## Worked problem: where an A2/B2 ordering line turns first order

### Statement

A model bcc solution of Fe and Al has mole fraction $x$ of Al. Its sites form two equal simple cubic sublattices, with Al site fractions $x+\eta$ and $x-\eta$. The disordered state A2 has $\eta=0$, and the B2 state has $\eta\neq0$. States with $\eta$ and $-\eta$ are equivalent, so $\eta\ge0$ is taken. The Gibbs energy per mole of atoms, at fixed pressure and relative to the pure bcc elements, is

$$
G=\frac{RT}{2}\left[s(x+\eta)+s(x-\eta)\right]+\omega\,x(1-x)-\lambda\eta^2,\qquad s(u)=u\ln u+(1-u)\ln(1-u). \tag{1}
$$

The ordering energy $\lambda=$ 20.9 kJ/mol and the mixing parameter $\omega=$ 1.4 kJ/mol are assumed constants. The numerical results therefore belong to this model. A positive $\omega$ favours clustering in the disordered solution. All compositions considered satisfy $x<1/2$. Subscripts $x$ and $\eta$ denote partial derivatives at fixed $T$, and $y=x(1-x)$.

1. Find the ordering line $T_c(x)$ and the Landau coefficients of $G$ near it.
2. Find the change of the curvature $G_{xx}$ when order sets in, and locate the tricritical point. Evaluate the curvatures on the line at $x=$ 0.20 and $x=$ 0.26.
3. At 850 K and $x=$ 0.23, compare the stability of the disordered and the ordered solution against clustering.
4. Calculate the conditional spinodal at 880, 870 and 850 K, and show that the transition at 850 K is first order.

### Solution

#### 1. Landau coefficients

Let $G^0(x,T)=G(x,\eta=0,T)$. The entropy term in (1) is even in $\eta$, and its expansion needs

$$
s''(x)=\frac1y,\qquad s''''(x)=\frac{2}{x^3}+\frac{2}{(1-x)^3}=\frac{2(1-3y)}{y^3}.
$$

The quadratic coefficient of $G$ is $RTs''/2-\lambda$, and the quartic one is $RTs''''/24$. Hence

$$
G=G^0+a\,(T-T_c)\,\eta^2+b\,\eta^4+O(\eta^6), \tag{2}
$$

$$
a=\frac{R}{2y},\qquad T_c=\frac{2\lambda y}{R},\qquad b=\frac{RT(1-3y)}{12y^3}. \tag{3}
$$

Since $y\le1/4$, both $a$ and $b$ are positive. At fixed composition, $\eta=0$ is a minimum for $T>T_c(x)$ and a maximum for $T<T_c(x)$.

#### 2. Curvature at the line and tricritical point

**The ordered state.** Just below $T_c$, setting the $\eta$ derivative of (2) to zero gives

$$
\eta^2=\frac{a(T_c-T)}{2b}+O\!\left((T_c-T)^2\right).
$$

Inserting this order parameter yields the Gibbs energy of the ordered solution,

$$
G^{\rm ord}(x,T)=G^0-\frac{a^2(T-T_c)^2}{4b}+O\!\left((T_c-T)^3\right). \tag{4}
$$

Now differentiate twice with respect to $x$ at fixed $T$ and then set $T=T_c(x)$. Every term that retains a factor $T-T_c$ vanishes. This removes the derivatives of $a$ and $b$, the second derivative of $T_c$ and the cubic remainder. What survives is

$$
G^{\rm ord}_{xx}=G^0_{xx}-\frac{\left(a\,dT_c/dx\right)^2}{2b}\qquad\text{on the line.} \tag{5}
$$

The ordered solution next to the line is thus less stable against clustering than the disordered one wherever $dT_c/dx\neq0$.

**Connection with the order of the transition.** Let $\mu=\mu_{\rm Al}-\mu_{\rm Fe}$, and let $\Phi=G-\mu x$ be the potential that is minimal at fixed $T$ and $\mu$. Choose a point $x_c$ on the line, set $\mu=G^0_x(x_c)$, and write $\delta=x-x_c$. With $T=T_c(x_c)$, the leading terms are

$$
\Phi-\Phi_c=\tfrac12G^0_{xx}\delta^2-a\frac{dT_c}{dx}\,\delta\,\eta^2+b\eta^4 .
$$

For $G^0_{xx}>0$ the minimum over $\delta$ is at $\delta=a(dT_c/dx)\eta^2/G^0_{xx}$. Substitution gives

$$
\Phi-\Phi_c=b^*\eta^4,\qquad b^*=b-\frac{(a\,dT_c/dx)^2}{2G^0_{xx}}. \tag{6}
$$

If $b^*>0$, the line state is a local minimum of $\Phi$, and order can grow continuously from zero. If $b^*<0$, the line state is not a minimum: $\Phi$ falls as order and composition change together. The continuous transition is then replaced by a first-order one. The change occurs at $b^*=0$, or

$$
\boxed{\,G^0_{xx}=\frac{(a\,dT_c/dx)^2}{2b}\,}. \tag{7}
$$

By (5), this is also the point on the line where $G^{\rm ord}_{xx}=0$.

**Application to the model.** The disordered curvature is $G^0_{xx}=RT/y-2\omega$. On the line $RT=2\lambda y$, so

$$
G^0_{xx}=2(\lambda-\omega),\qquad a\frac{dT_c}{dx}=\frac{\lambda(1-2x)}{y},\qquad b=\frac{\lambda(1-3y)}{6y^2}.
$$

With $(1-2x)^2=1-4y$, equation (5) becomes

$$
G^{\rm ord}_{xx}=2(\lambda-\omega)-\frac{3\lambda(1-4y)}{1-3y}. \tag{8}
$$

Setting this to zero and writing $r=\omega/\lambda$ gives

$$
2(1-r)(1-3y)=3(1-4y)\quad\Longrightarrow\quad y_t=\frac{1+2r}{6(1+r)}. \tag{9}
$$

Here $r=$ 0.0670, so $y_t=$ 0.177. The root of $x(1-x)=y_t$ below one half and the line temperature are

$$
x_t=\frac{1-\sqrt{1-4y_t}}{2},\qquad T_t=\frac{2\lambda y_t}{R}.
$$

They give $x_t=$ 0.230, or 23.0 percent Al, and $T_t=$ 890.5 K.

The separate factors at this point provide a check with units:

- $a=$ 23.5 J/(mol K)
- $dT_c/dx=$ 2710 K per unit mole fraction
- $b=$ 52.0 kJ/mol
- $(a\,dT_c/dx)^2/(2b)=$ 39.0 kJ/mol
- $G^0_{xx}=$ 39.0 kJ/mol

The last two agree, as (7) requires. The unit follows from $(\mathrm{J/mol})^2/(\mathrm{J/mol})=\mathrm{J/mol}$.

Equation (8) gives the following curvatures at the two requested points of the line:

| $x$ | $T_c$ (K) | $G^0_{xx}$ (kJ/mol) | loss on ordering (kJ/mol) | $G^{\rm ord}_{xx}$ (kJ/mol) |
|---|---|---|---|---|
| 0.20 | 804 | 39.0 | 43.4 | −4.41 |
| 0.26 | 967 | 39.0 | 34.2 | 4.83 |

The ratio $(1-4y)/(1-3y)$ decreases as $y$ grows. The Al-poor, low-temperature part of the line therefore has $b^*<0$, and the part above $T_t$ has $b^*>0$.

The curvature of the ordered solution rises along the ordering line and changes sign at $x_t=$ 0.230, while that of the disordered solution stays constant and positive. Both curvatures are plotted against $x$ at $T=T_c(x)$, with $\lambda=$ 20.9 kJ/mol and $\omega=$ 1.4 kJ/mol held fixed. The gap between the curves is the loss on ordering, which shrinks as $x$ increases.

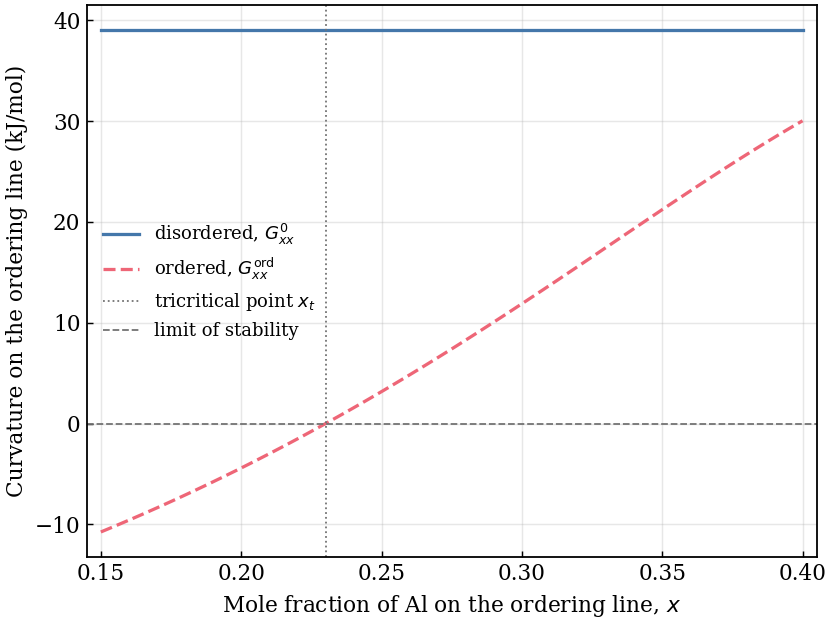

#### 3. The two solutions at the same composition

Away from the line, the full expression (1) can be used instead of its expansion. The condition $G_\eta=0$ reads

$$
\frac{RT}{2}\ln\frac{(x+\eta)(1-x+\eta)}{(x-\eta)(1-x-\eta)}=2\lambda\eta .
$$

The numerator is $y+\eta^2+\eta$ and the denominator is $y+\eta^2-\eta$. The logarithm is therefore $2\,\mathrm{artanh}[\eta/(y+\eta^2)]$. With $k=2\lambda/(RT)$, the ordered solution obeys

$$
x(1-x)=y(\eta)=\eta\coth(k\eta)-\eta^2. \tag{10}
$$

As the composition changes, $\eta$ follows it with $d\eta/dx=-G_{x\eta}/G_{\eta\eta}$. The curvature of the ordered solution is then

$$
G^{\rm ord}_{xx}=G_{xx}-\frac{G_{x\eta}^2}{G_{\eta\eta}} .
$$

To write it compactly, define

$$
p=y-\eta^2,\qquad P=p^2-\eta^2(1-4y).
$$

Here $P$ is the product of the four site fractions $x\pm\eta$ and $1-x\pm\eta$. The second derivatives of (1) are

$$
G_{xx}=RT\frac pP-2\omega,\qquad G_{\eta\eta}=RT\frac pP-2\lambda,\qquad
G_{x\eta}^2=(RT)^2\left(\frac{p^2}{P^2}-\frac1P\right).
$$

Combining them gives

$$
G^{\rm ord}_{xx}=RT\,\frac{F}{p-kP},\qquad F=1-(1+r)k\,p+r k^2P. \tag{11}
$$

The denominator has the sign of $G_{\eta\eta}$ and is positive where the ordered state is a minimum at fixed $x$.

For $x=$ 0.23, the ordering temperature is 890.3 K, so the disordered state at 850 K is unstable to ordering. At 850 K, $k=$ 5.91, and (10) gives $\eta=$ 0.0927. The curvatures against composition change are

- disordered: $G^0_{xx}=RT/y-2\omega=$ 37.1 kJ/mol
- ordered: $G^{\rm ord}_{xx}=$ −1.24 kJ/mol

The disordered solution is stable to clustering, whereas the homogeneous ordered solution of the same composition is not. Its spinodal instability is conditional on order.

This instability does not come from a spinodal of the disordered solution. Since $y\le1/4$, $G^0_{xx}=RT/y-2\omega$ is positive at every composition if $T>\omega/(2R)=$ 84.2 K. That condition is met at 850 K.

#### 4. Conditional spinodal and first-order transition

**The spinodal.** The limit of stability of the ordered solution is $F=0$ with $\eta>0$, where $y$ is taken from (10). For small $\eta$, $\eta\coth(k\eta)=1/k+k\eta^2/3+O(\eta^4)$, and therefore

$$
F=\frac{k}{3}\left[6(1+r)-k(1+2r)\right]\eta^2+O(\eta^4). \tag{12}
$$

The bracket vanishes when $1/k=(1+2r)/[6(1+r)]$. On the ordering line $1/k=y$, so this is $y_t$ from (9). The conditional spinodal thus ends on the ordering line at the tricritical point. Below $T_t$, $k$ is larger and the bracket is negative, so the ordered states next to the line are unstable.

The line composition $x_c$ follows from $x_c(1-x_c)=RT/(2\lambda)$. Numerical solution of $F=0$ gives $\eta_s$, and (10) then gives the spinodal composition $x_s$:

| $T$ (K) | $x_c$ | $\eta_s$ | $x_s$ |
|---|---|---|---|
| 880 | 0.226 | 0.0702 | 0.234 |
| 870 | 0.223 | 0.0978 | 0.238 |
| 850 | 0.216 | 0.137 | 0.246 |

The interval between $x_c$ and $x_s$ widens through these three temperatures on cooling. At 850 K it contains $x=$ 0.23, in agreement with part 3. At the spinodal point for 850 K, $G_{\eta\eta}=$ 9.29 kJ/mol is positive: the ordered state is stable against a change of $\eta$ alone.

**The jump at 850 K.** On the ordered branch, $\mu=G_x$ is

$$
\mu=\frac{RT}{2}\ln\frac{x^2-\eta^2}{(1-x)^2-\eta^2}+\omega(1-2x). \tag{13}
$$

Let $\mu_c$ be its value at the line point, where $\eta=0$ and $x=x_c$. Solving $\mu=\mu_c$ again on the ordered branch gives a second state with $\eta=$ 0.191 and $x=$ 0.275. Its potential relative to the line state is

$$
\Delta\Phi=G(x,\eta)-G^0(x_c)-\mu_c(x-x_c),
$$

which equals −1.39 J/mol. The negative value shows that the line state is not the equilibrium state at $\mu_c$.

It remains to show that order appears with a jump. Since $z\coth z\ge\max(1,z)$ and $\eta\le x<1/2$, equation (10) has no ordered solution for $y<k^{-1}(1-k^{-1})$. A sufficiently dilute solution, reached at low $\mu$, is therefore disordered. As $\mu$ rises, $\Phi$ of the ordered state becomes lower before $\mu_c$ is reached, because $\Delta\Phi$ is already negative at $\mu_c$ and changes continuously with $\mu$.

At that earlier transition the disordered composition is below $x_c$, because $G^0_{xx}>0$ makes $\mu$ increase with $x$. There $T>T_c(x)$, so both $G^0_{xx}$ and $G_{\eta\eta}$ are positive at $\eta=0$, while $G_{x\eta}=0$ by symmetry. The disordered state is still a local minimum of $\Phi$, and order cannot grow from it continuously. The transition at 850 K is first order.

### Result

Within the assumed model, the tricritical point lies at 23.0 percent Al and 890.5 K. It satisfies $G^0_{xx}=(a\,dT_c/dx)^2/(2b)$ with $G^0_{xx}=$ 39.0 kJ/mol. The spinodal conditional on B2 order ends there, while the disordered solution remains stable to clustering.